# The fine-mesh assumption behind Wannier-centre dipoles

The sum of Wannier centres fixes the electronic polarisation because it does not depend on how the occupied bands are mixed. The proof differentiates with respect to the wavevector, and so assumes an infinitely fine mesh. On a finite mesh of spacing $b$, the sum of individually computed centres acquires an error of order $b^2$ that does depend on the mixing. This tutorial derives that error and evaluates it for a model water molecule in a periodic cell.

## Result and conventions

Take a cubic cell of edge $L$ and volume $V=L^3$, and consider polarisation along $z$. The $J$ occupied bands are spin-degenerate and separated by a gap from the empty ones. Let $k$ be the $z$ component of the wavevector. Averages over the two transverse components are implied. The elementary charge is $e>0$, and a dipole points from negative to positive charge.

With cell-periodic functions $|u_{nk}\rangle$, define

$$A_{mn}(k)=i\langle u_{mk}|\partial_k u_{nk}\rangle ,\qquad
\bar z_n=\frac{L}{2\pi}\int_0^{2\pi/L}A_{nn}\,dk .$$

Here $\bar z_n$ is the centre of Wannier function $n$. Now mix the bands with a smooth unitary matrix that is periodic in $k$: $|u'_{nk}\rangle=\sum_m|u_{mk}\rangle U_{mn}(k)$. Then $A'=U^\dagger AU+iU^\dagger\partial_kU$, and the trace gives

$$\operatorname{tr}A'=\operatorname{tr}A+i\,\partial_k\ln\det U .$$

Since $U$ is periodic, the phase of $\det U$ changes by $2\pi m$ across the zone, with $m$ an integer. The sum $\sum_n\bar z_n$ therefore shifts by $-mL$, a lattice vector. Single centres have no such protection.

With two electrons per orbital,

$$P_{\rm el}=-\frac{2e}{V}\sum_n\bar z_n ,\qquad
Z^*=Z_{\rm ion}-2\sum_n\frac{\partial\bar z_n}{\partial u}.$$

The second formula is the $zz$ component of the Born charge, in units of $e$, of an ion displaced by $u$ along $z$ at zero macroscopic field.

## Where the assumption enters

On a mesh of $N$ points along $z$, the spacing is $b=2\pi/(NL)$. The derivative is replaced by overlaps between neighbouring points:

$$M_{mn}(k)=\langle u_{mk}|u_{n,k+b}\rangle=\delta_{mn}-ibA_{mn}+O(b^2).$$

The centre computed from the diagonal overlaps is

$$z_n^{(b)}=-\frac{1}{Nb}\sum_k\operatorname{Im}\ln M_{nn}(k).$$

It tends to $\bar z_n$ as $b\to0$. The invariance proof uses this limit: the trace of $A$ is linear in $A$, whereas a sum of logarithms of diagonal elements is not linear in $M$.

The determinant behaves differently. Under band mixing, $M(k)\to U^\dagger(k)M(k)U(k+b)$. In the product of $\det M(k)$ around the closed mesh, each factor $\det U$ meets its complex conjugate and cancels. Hence

$$S_{\det}=-\frac{1}{Nb}\sum_k\operatorname{Im}\ln\det M(k)$$

is invariant modulo $L$ at any $N$. The sum $\sum_n z_n^{(b)}$ lacks this property unless $b\to0$.

## The first correction

Consider a molecule whose orbitals $w_n$ do not overlap their periodic images. The cell-periodic function is a sum of copies of $e^{-ikz}w_n$, one in each cell. Products of different copies vanish, which leaves

$$M_{mn}=\int w_m^*\,e^{-ibz}\,w_n\,d^3r ,$$

the same matrix at every $k$. The diagonal element is the average of $e^{-ibz}$ over the density $|w_n|^2$. Its logarithm generates the cumulants of that density:

$$\ln M_{nn}=-ib\,\bar z_n-\frac{b^2}{2}\kappa_{2,n}+\frac{ib^3}{6}\kappa_{3,n}+\dots$$

Here $\kappa_{2,n}$ is the variance along $z$, and $\kappa_{3,n}=\langle(z-\bar z_n)^3\rangle_n$ is the third central moment. Taking the imaginary part and dividing by $-b$ gives

$$\boxed{z_n^{(b)}=\bar z_n-\frac{b^2}{6}\kappa_{3,n}+O(b^4)}$$

The variance drops out because it changes the magnitude of $M_{nn}$ and not its phase. To this order, the error comes from the skewness of the orbital density.

Two electrons in each orbital turn this into a dipole error

$$\delta\mu=\frac{e b^2}{3}\sum_n\kappa_{3,n},\qquad \delta P=\frac{\delta\mu}{V}.$$

Refining the mesh from $N=1$ to $N=2$ divides this leading term by four. Doubling $L$ at fixed $N$ does the same to $\delta\mu$, provided the orbitals stay unchanged.

## A model water molecule

Place one water molecule of a process gas in a cell of edge 10 Å. The oxygen core, with charge $+6e$, sits at $z=0$. Both hydrogen nuclei, with charge $+e$ each, sit at $z=d$, and the molecular axis lies along $z$. Eight valence electrons fill four orbitals.

The orbitals are built from six orthonormal site functions, assumed to be narrow along $z$ and not to overlap one another:

- two oxygen bond functions at $z=0$;
- two hydrogen functions at $z=d$, with an assumed height $d=$ 0.6 Å;
- two lone-pair functions at $z=-\ell$, with an assumed offset $\ell=$ 0.05 Å.

Each bond orbital has an assumed weight $p=$ 0.4 on its hydrogen function and $1-p$ on its oxygen function. Each lone-pair orbital consists of a single site function. All orbitals are held fixed when the mesh changes, so the calculation isolates the mesh error.

The four centres follow at once: two at $pd=$ 0.240 Å and two at $-\ell$. The dipole in the fine-mesh limit is

$$\mu=2ed-2e(2pd-2\ell)=2ed(1-2p)+4e\ell ,$$

which is 2.11 D for this model.

For a bond orbital, the two-site density gives

$$\kappa_2=p(1-p)d^2,\qquad \kappa_3=p(1-p)(1-2p)d^3 .$$

For a lone pair, both vanish. The dipole error is therefore

$$\delta\mu_{\rm loc}=\frac{2e b^2}{3}\,p(1-p)(1-2p)\,d^3 .$$

With a single mesh point, $b=$ 0.628 Å$^{-1}$ and $\delta\mu_{\rm loc}=$ 0.0131 D, or 0.620 % of the model dipole. Evaluating the logarithms without expansion gives a shift of 0.0133 D. The sign is positive because the finite mesh draws the computed bond centres towards oxygen.

## The same molecule with mixed orbitals

Now mix each bond orbital with one lone pair by a real rotation through an angle $\theta$. The occupied space is unchanged, and so is the fine-mesh sum of centres. At $\theta=\pi/4$, all four centres lie at $(pd-\ell)/2=$ 0.0950 Å, and their sum is still $2pd-2\ell$.

The third moments do not share this invariance. The two rotated densities have bond weights $a=\cos^2\theta$ and $1-a$. There are no cross terms, because the bond and lone-pair orbitals use different, non-overlapping site functions. For a mixture with bond weight $a$, the third cumulant is

$$a\kappa_3+3a(1-a)(pd+\ell)\kappa_2+a(1-a)(1-2a)(pd+\ell)^3 .$$

Adding the same expression with $a$ replaced by $1-a$ cancels the last term. Each rotated pair then has the total

$$\kappa_3+\frac{3}{2}\sin^2(2\theta)\,(pd+\ell)\,p(1-p)d^2 .$$

The molecule contains two such pairs, so

$$\delta\mu(\theta)=\delta\mu_{\rm loc}+e b^2\sin^2(2\theta)\,(pd+\ell)\,p(1-p)d^2 .$$

This is the loss of gauge invariance in explicit form. For $p<1/2$ and $\ell\ge0$, both terms are non-negative, and this rotation cannot reduce the leading error. At $\theta=\pi/4$, the error is 4.62 times that of the localised set.

| Mesh points $N$ | $\delta\mu$, localised (D) | $\delta\mu$, mixed at $\pi/4$ (D) |
|---:|---:|---:|
| 1 | 0.0131 | 0.0606 |
| 2 | 0.00328 | 0.0152 |
| 4 | 8.19 × 10⁻⁴ | 0.00379 |

The unmixed set is also maximally localised along $z$. The sum of $\langle z^2\rangle_n$ is a trace and does not change under mixing. The total spread is this trace minus $\sum_n\bar z_n^2$. It is smallest when the position matrix within the occupied space is diagonal, as it is for the unmixed orbitals.

The determinant formula removes the dependence on $\theta$. In the unmixed basis, $M$ is diagonal, so $\ln\det M$ is the sum of the four diagonal logarithms, up to a multiple of $2\pi i$. Consequently, $S_{\det}$ gives the localised result for every $\theta$. It restores gauge invariance but retains the mesh error $\delta\mu_{\rm loc}$.

How strongly does the dipole error depend on the orbital mixing when the centres are computed separately, and what remains with the determinant formula? The plot shows the leading error against $\theta$ for $N=1$ and $L=$ 10 Å, with $d=$ 0.6 Å, $\ell=$ 0.05 Å and $p=$ 0.4 held fixed. With separate centres the error rises from the localised value to a maximum at $\theta=\pi/4$ and falls back at $\pi/2$, whereas the determinant formula keeps it at the localised value throughout.

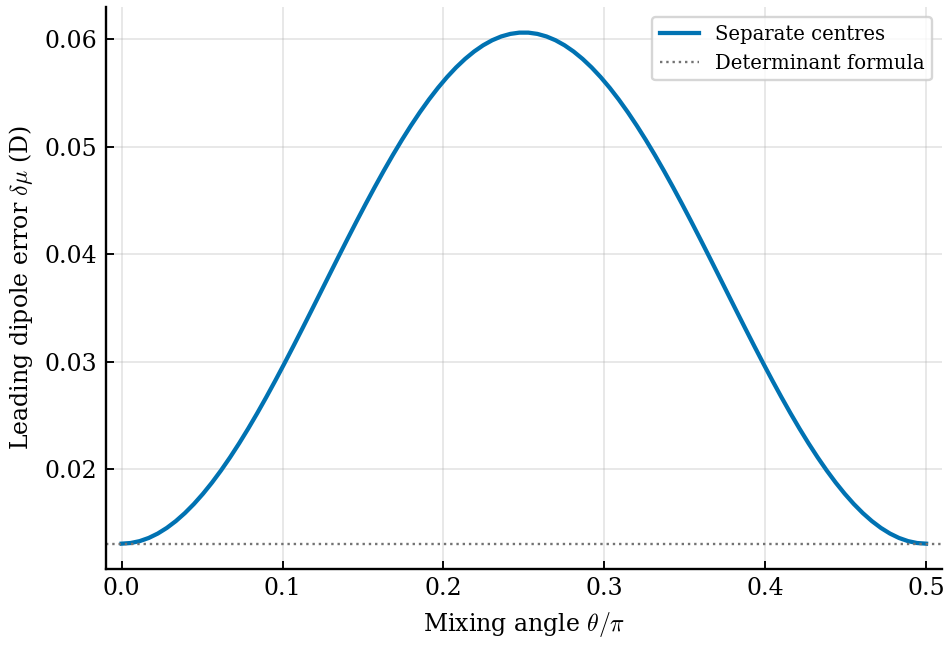

## Consequence for the Born charge

Move one hydrogen nucleus along $z$, with its site function attached and with $p$ held fixed. In the fine-mesh limit, its charge is $Z^*_{\rm H}=1-2p$, or 0.200 in the model. Differentiating the corrected bond centre gives

$$Z^{*(b)}_{\rm H}=(1-2p)\left[1+b^2p(1-p)d^2\right]+O(b^4).$$

For $N=1$, the relative correction is 3.41 %, compared with 0.620 % for the dipole. Two features of the model produce the difference. The dipole error grows as $d^3$, so differentiation brings down a factor of three. The lone pairs add to the dipole but not to the hydrogen charge.

## Choosing the mesh

Let $\eta$ be the tolerated relative error of the dipole. For the localised set, the leading correction meets this tolerance when

$$NL\ge 2\pi\sqrt{\frac{2e\,p(1-p)(1-2p)d^3}{3\eta\mu}} .$$

For $\eta=$ 0.001, the model needs $NL$ of at least 24.9 Å. With the orbitals mixed at $\pi/4$ and the centres computed separately, it needs 53.6 Å. These lengths rest on the assumed site positions and weights, fixed orbitals and no overlap between periodic images.

For another molecule under the last two premises, the procedure is the same: compute $\kappa_{3,n}$ for each orbital, insert the sum into $\delta\mu=(eb^2/3)\sum_n\kappa_{3,n}$, and choose $NL$ from the tolerated error.